# Does the potential across a nanosheet have to be a parabola?

A source or drain disturbs the potential in the channel, and the disturbance fades over a natural length $\lambda$. For a body of thickness $t_s$ between two equal gates, a parabolic profile across the body gives

$$\lambda_p^2=\frac{\varepsilon_s t_s t_i}{2\varepsilon_i}+\frac{t_s^2}{8}.$$

Here $t_i$ is the insulator thickness on each side, and $\varepsilon_s$ and $\varepsilon_i$ are the permittivities of body and insulator. This guide drops the parabola and keeps every other premise.

## The premises that stay

Let $x$ run along the channel away from the source and $y$ across the body, with $y=0$ at its centre. Let $\phi(x,y)$ be the departure from the long-channel potential. The sheet is taken as wide enough that nothing varies along its width. The charge is taken as independent of $\phi$, so in the body

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=0.$$

The gates are held at fixed potentials, so $\phi=0$ on them. The insulator field due to $\phi$ is taken to point straight across. Continuity of electric displacement then gives, at $y=t_s/2$,

$$\varepsilon_s\frac{\partial\phi}{\partial y}=-\frac{\varepsilon_i}{t_i}\phi .$$

## Where the parabola enters

Set $\phi=\phi_c(x)-a(x)y^2$, where $\phi_c$ is the centre value. The surface condition becomes

$$\varepsilon_s a t_s=\frac{\varepsilon_i}{t_i}\left(\phi_c-\frac{a t_s^2}{4}\right)
\quad\Rightarrow\quad
a=\frac{\phi_c}{\varepsilon_s t_s t_i/\varepsilon_i+t_s^2/4}.$$

At $y=0$, Laplace's equation reads $\phi_c''=2a=\phi_c/\lambda_p^2$, which is the result above.

**Predict:** is Laplace's equation also satisfied away from the centre?

**Answer:** no. Since $a$ is proportional to $\phi_c$, $a''=a/\lambda_p^2$, and the left side of Laplace's equation equals $-a y^2/\lambda_p^2$. The parabola has the same curvature at every $y$, while the equation asks for a curvature that follows $\phi$.

## Which way will the correction go?

To cancel that remainder, the profile needs a further term $+a y^4/(12\lambda_p^2)$.

**Predict:** does this term lengthen or shorten $\lambda$?

**Answer:** it shortens it. For a given curvature at the centre, the new term raises the surface potential and weakens the downward slope there. The surface condition, however, demands a steeper slope for a higher surface potential. The centre curvature $\phi_c/\lambda^2$ must therefore grow, so $\lambda$ must fall.

## The correction, derived

A decaying solution, symmetric in $y$, that satisfies Laplace's equation throughout the body is

$$\phi=A\cos(y/\lambda)\,e^{-x/\lambda}.$$

Define

$$u=\frac{t_s}{2\lambda},\qquad b=\frac{\varepsilon_i t_s}{2\varepsilon_s t_i}.$$

The surface condition is then $u\tan u=b$. Its smallest positive root gives the longest decay length.

**Predict:** for small $b$, what replaces the parabolic relation $1/u^2=1/b+1/2$?

**Answer:** expand the surface condition for small $u$:

$$\frac1b=\frac{\cot u}{u}=\frac1{u^2}-\frac13+O(u^2).$$

Since $u^2=b+O(b^2)$, this gives $1/u^2=1/b+1/3+O(b)$. Multiplying by $t_s^2/4$,

$$\lambda^2=\frac{\varepsilon_s t_s t_i}{2\varepsilon_i}+\frac{t_s^2}{12}+O(b\,t_s^2).$$

The first correction to the parabolic result is therefore

$$\boxed{\lambda^2-\lambda_p^2\simeq-\frac{t_s^2}{24}}$$

It removes one third of the $t_s^2/8$ term. The leading term is untouched.

## How large is it in the nanosheet?

Take a wide silicon sheet with $t_s=$ 5 nm. Its relative permittivity is set to the bulk value 11.7 at 300 K (compiled value, Ioffe Institute). The model gate insulator has an assumed thickness of 1 nm and an assumed relative permittivity of 3.9. These inputs give $b=$ 0.833.

| Treatment | $\lambda$ (nm) |
|---|---|
| Parabola | 3.260 |
| Parabola with first correction | 3.096 |
| Numerical root of $u\tan u=b$ | 3.111 |

The first correction shortens $\lambda$ by 0.164 nm, or 5.0 % of the parabolic value. The full root shortens it by 0.149 nm. The corrected length is thus closer to the root than the parabolic one, and slightly below it.

## One last prediction

Let $t_i\to0$ with everything else fixed. **Predict:** does the corrected formula still land below the root?

**Answer:** yes. Now $b\to\infty$, so $u\to\pi/2$ and $\lambda\to t_s/\pi=$ 0.318 $t_s$. The parabola gives $t_s/\sqrt8=$ 0.354 $t_s$, and the first correction gives $t_s/\sqrt{12}=$ 0.289 $t_s$. The two formulas bracket the root's limit.

The insulator thickness $t_i$ is varied in the plot, which shows each formula's $\lambda$ divided by that of the numerical root, with $t_s=$ 5 nm and relative permittivities of 11.7 for the body and 3.9 for the insulator held fixed. The parabola stays above the root and the corrected formula below it. Both approach the root as the insulator thickens, but the corrected formula is almost on it while the parabola is still visibly too long.

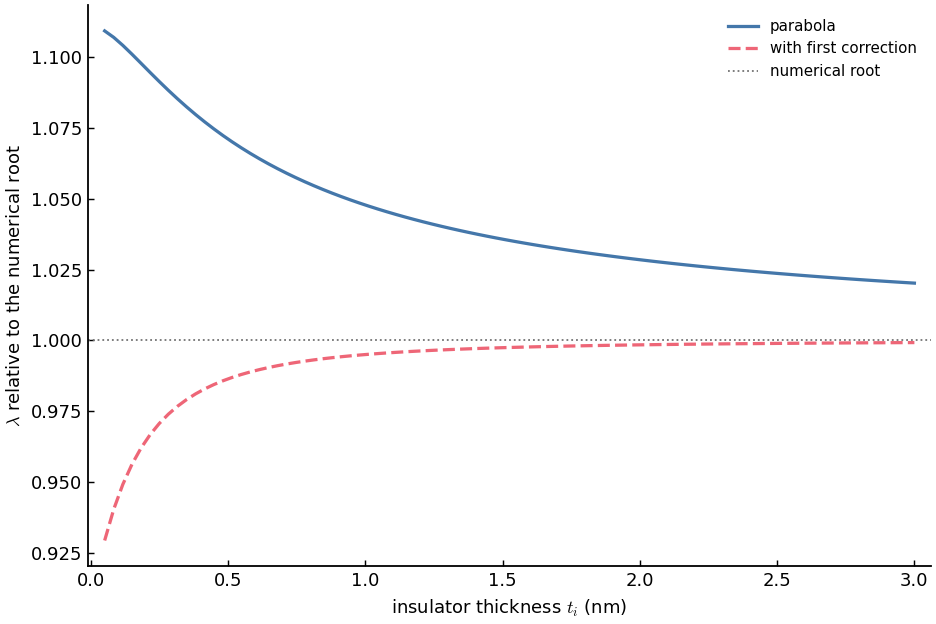

